A small loop of quantum-Hall edge in GaAs exchanges electrons with a reservoir through a contact that transmits half of them in each of two spin channels. In this phase-coherent model at zero temperature, a field of 3 T puts the levels of channel 2 lower than those of channel 1 by a Zeeman energy of 76 µeV. The dots mark the working point.

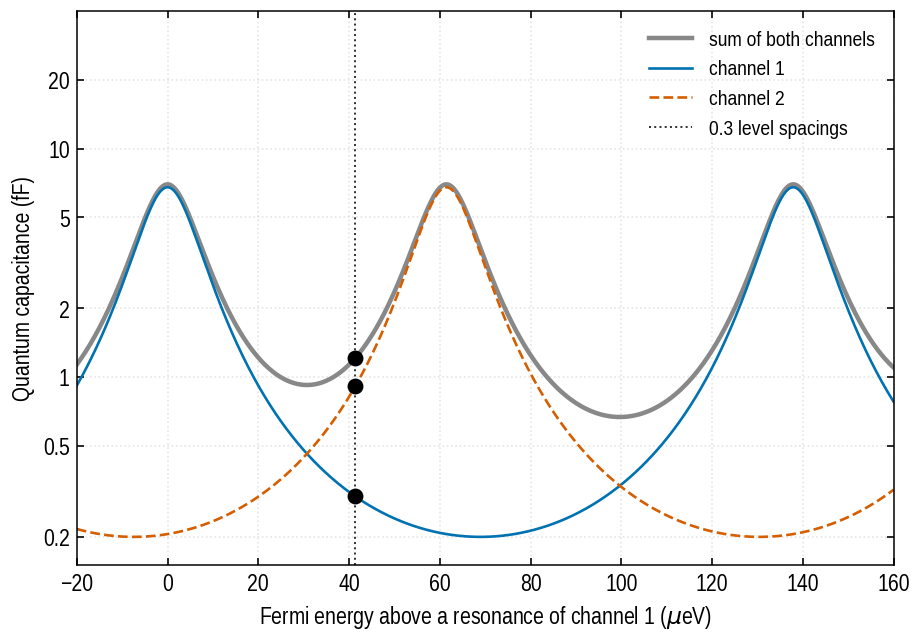

**Prediction: lower the field to about 2.2 T, and both the total capacitance and the series resistance at the dotted line will fall.**

Less field means a smaller Zeeman shift, so the orange curve slides right. Let a gate hold the Fermi energy at the dotted line relative to the blue resonances, and keep the level spacing and contact fixed. The two curves have the same symmetric shape, so they cross midway between neighbouring peaks. To bring the left-hand crossing onto the dotted line, the orange peak must move to about $2\times41=82$ µeV. Read its present position: the missing distance, divided by 25 µeV per tesla, is the required drop in field.

The lower two dots will then merge at the height of the lowest one, which stays put. The top dot, on the grey curve, will sit at twice that height, at the bottom of a valley. This left valley will also become the deeper of the two, reversing the present order.

The resistance isn't plotted, but the dots give it. At low frequency, with both channels feeling the same cavity potential and not mixing, their capacitances add, while their dissipation adds as the squares. If $a$ is the ratio of the orange to the blue capacitance,

$$R=\frac{h}{2e^2}\,\frac{1+a^2}{(1+a)^2},\qquad \frac{h}{2e^2}=12.9\ \text{k}\Omega .$$

Read the capacitances at the lower two dots and divide them to get $a$; you should find $R\approx 8$ kΩ now. On the logarithmic axis, the vertical gap between these dots represents $\log a$. After the slide the gap is zero, so $a=1$, and $R$ reaches its two-channel minimum, $h/(4e^2)\approx6.5$ kΩ.